## Does an e–Li⁺ phase shift show that the 1s shell is full?

**Question.** I scatter an electron from Li⁺ with a closed 1s² core, in the s wave. The numbers below were made for the exercise and rounded as data are. I use atomic units: energies in hartree, wave numbers in inverse bohr. The phase $\delta$ is measured against the regular Coulomb wave of $-1/r$ and is known modulo $\pi$.

| $E=k^2/2$ | $\delta$ (rad) |
|---|---|
| 0.03 | 1.252 |
| 0.06 | 1.244 |
| 0.09 | 1.241 |
| 0.12 | 1.233 |

Each of these phases has an independent standard error of 0.002 rad. A coarser scan goes up in energy:

| $k$ | $\delta$ (rad) |
|---|---|
| 1 | 1.17 |
| 2 | 1.00 |
| 4 | 0.72 |
| 8 | 0.46 |
| 16 | 0.30 |

The lowest valence s level is bound by $I=$ 0.198 ± 0.001 hartree, independently of the phases. If I call it level number one, its quantum defect is $1-(2I)^{-1/2}=$ -0.589, yet $\delta/\pi$ is positive. What are the threshold phase and its slope, and how many s levels does the core block?

---

**Answer.** Your two numbers differ by about one unit of quantum defect, which is one $\pi$ of phase. Let $q$ be the number of blocked s levels. The data fix $q$ once the phase and the levels are counted from the same starting point.

### The static-exchange equation

Put the electrons in a determinant of $u\!\uparrow$, $u\!\downarrow$ and $F\!\uparrow$, where $u(r)$ is the normalised radial 1s orbital and $F(r)$ the radial function of the third electron. The total spin is 1/2, so there is one s-wave phase. The third electron has a direct interaction with both core electrons and exchange with the one of parallel spin. With $r_>=\max(r,r')$,

$$H=-\tfrac12\frac{d^2}{dr^2}-\frac3r+2J-K,$$

$$J(r)=\int_0^\infty\frac{u(r')^2}{r_>}dr',\qquad (KF)(r)=u(r)\int_0^\infty\frac{u(r')F(r')}{r_>}dr'.$$

Adding a multiple of $u$ to $F$ leaves the determinant unchanged, so I may take $\langle u|F\rangle=0$. Making the energy stationary under this constraint gives

$$Q\,(H-k^2/2)\,F=0,\qquad Q=1-|u\rangle\langle u|.$$

Let the core be a Hartree–Fock core, $\left(-\tfrac12 d^2/dr^2-3/r+J\right)u=\varepsilon u$. The definitions give $Ku=Ju$, hence $Hu=\varepsilon u$. Two things follow:

- $F=u$ solves the projected equation at every $k$, but its determinant is zero. This is the trivial solution.
- For the physical $F$, $\langle u|(H-k^2/2)F\rangle=(\varepsilon-k^2/2)\langle u|F\rangle=0$. The projector can therefore be dropped, and $HF=(k^2/2)F$.

Core and valence orbitals are thus eigenfunctions of one operator. I take $u$ to be its lowest s eigenfunction.

### Where the extra π comes from

Write $H=H_C+W$, where $H_C$ contains the tail $-1/r$ and $W$ is short-ranged. Choose the branch of $\delta$ that is continuous in $k$ and tends to zero as $k\to\infty$.

Enclose the ion in a large sphere of radius $R$ with $F(R)=0$. The levels obey

$$\theta_C(k,R)+\delta(k)=n\pi,$$

where $\theta_C$ is the accumulated Coulomb phase. For $W=0$, $n$ is the position of the level in the ordered list. Switch $W$ on gradually. At high $k$ the phase stays small, so each level there keeps its $n$. Now go down in energy with $W$ fully on. For large $R$ the left side increases with $k$, so $n$ drops by one per level. Hence $n$ counts **all** eigenvalues of $H$, including the core level.

At fixed $R$ the count continues through threshold. Then let $R\to\infty$. Quantum-defect theory gives, for bound levels,

$$E=-\frac1{2\nu^2},\qquad \nu+\mu(E)=n,\qquad \delta(0)=\pi\mu(0).$$

A weak local $W$ shows the sign. The level shift is $\langle u_n|W|u_n\rangle=-\mu/n^3$, with $u_n$ the hydrogenic s function. The threshold phase is $-\pi\langle f|W|f\rangle$, with $f=\sqrt{2r}\,J_1(\sqrt{8r})$ and $J_1$ the Bessel function. Since $n^3u_n^2\to f^2$ as $n\to\infty$, the two agree.

If $q$ occupied levels lie below the valence list, its first member has $n=q+1$:

$$\boxed{q=\frac1{\sqrt{2I}}+\mu(-I)-1}$$

For 1s² the theory says $q=1$. Counting valence levels alone replaces $\delta$ by $\delta-\pi$.

### Fixing the branch

At large $k$ I use the first-order phase with sine waves. For its size, model the core by $u=2\zeta^{3/2}re^{-\zeta r}$ with an assumed $\zeta=$ 2.7 inverse bohr. Then $J=1/r-(1/r+\zeta)e^{-2\zeta r}$, and the direct part is

$$\delta_{\rm dir}=\frac4k\int_0^\infty\sin^2(kr)\left(\frac1r+\zeta\right)e^{-2\zeta r}dr=\frac1k\left[\ln\!\left(1+\frac{k^2}{\zeta^2}\right)+\frac{k^2}{k^2+\zeta^2}\right].$$

The exchange part is at most

$$\frac2k\iint\frac{u(r)u(r')}{r_>}\,dr\,dr'=\frac4k$$

in magnitude. Both vanish as $k\to\infty$. At $k=$ 16 they are 0.28 rad and at most 0.25 rad. I assume that the true phase lies within $\pi/2$ of the first-order one there. The reading 0.30 rad then needs no added multiple of $\pi$.

Going down the scan, neighbouring readings differ by less than $\pi/2$. Assuming that no full turn hides between them, the phases in your first table are absolute as they stand.

### Inferring the parameters

Take $\mu(E)=\mu_0+\mu_1E$ from $-I$ up to the highest fitted energy, with $\mu=\delta/\pi$ above threshold. The exact relation there is $\tan\pi\mu=(1-e^{-2\pi/k})\tan\delta$. The dropped exponential is at most 2.7 × 10⁻⁶, and the phase change it causes is below the reading error.

With means $\bar E,\bar\delta$ and $S=\sum(E_i-\bar E)^2$, least squares gives

$$\mu_1=\frac{\sum(E_i-\bar E)\,\delta_i}{\pi S},\qquad \mu_0=\frac{\bar\delta}{\pi}-\mu_1\bar E.$$

- $\mu_0=$ 0.4003 ± 0.0008, so $\delta(0)=$ 1.258 ± 0.002 rad.
- $\mu_1=$ -0.064 ± 0.009 per hartree.

The bound level has $\nu=$ 1.589, and the line continued to $-I$ gives $\mu(-I)=$ 0.413. Therefore

$$q=\text{1.002}\pm\text{0.005}.$$

### How the errors carry through

The continued defect is a weighted sum of the readings,

$$\mu(-I)=\frac1\pi\sum_i w_i\delta_i,\qquad w_i=\frac14-\frac{(E_i-\bar E)(I+\bar E)}{S}.$$

Because $\sum(E_i-\bar E)=0$, the cross terms in $\sum w_i^2$ cancel. For a common phase error $\sigma_\delta$,

$$\sigma_\mu=\frac{\sigma_\delta}{\pi}\sqrt{\frac14+\frac{(I+\bar E)^2}{S}}.$$

Setting $I=0$ gives the error of $\mu_0$, and that of $\mu_1$ is $\sigma_\delta/(\pi\sqrt S)$.

The binding energy enters $q$ twice, through $\nu$ and through the point at which $\mu$ is evaluated:

$$\frac{\partial q}{\partial I}=-\nu^3-\mu_1,\qquad \sigma_q^2=\sigma_\mu^2+(\nu^3+\mu_1)^2\sigma_I^2.$$

The phases contribute 0.0026 to $\sigma_q$ and the binding energy 0.0039. The result lies within one standard error of 1 and more than a hundred standard errors from 0 and from 2. So **one s level is blocked**, as the filled 1s shell requires.

Which number of blocked levels puts the bound level on the line through your phases? The plot shows the fitted $\mu(E)$ continued below threshold, together with the readings $\delta/\pi$ and the defect $q+1-\nu$ of the level at $E=-I$, with $I=$ 0.198 hartree, for $q=0$, 1 and 2. Only the point for $q=1$ falls on the line at the scale of the plot; the other two miss it by about one unit of quantum defect.

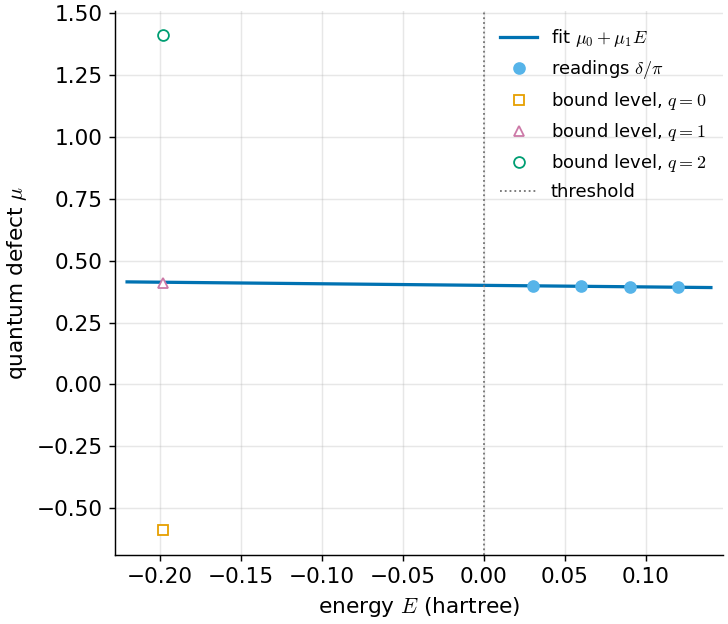

As a cross-check, set $q=1$ and solve $(2I)^{-1/2}+\mu_0-\mu_1I=2$ with the phases alone. This gives $I=$ 0.1985 ± 0.0007 hartree, which agrees with your reading within the combined standard error.

Your negative defect came from starting the count at the valence level. Start at the core level and it becomes $2-\nu=$ 0.411, on the same branch as the phases.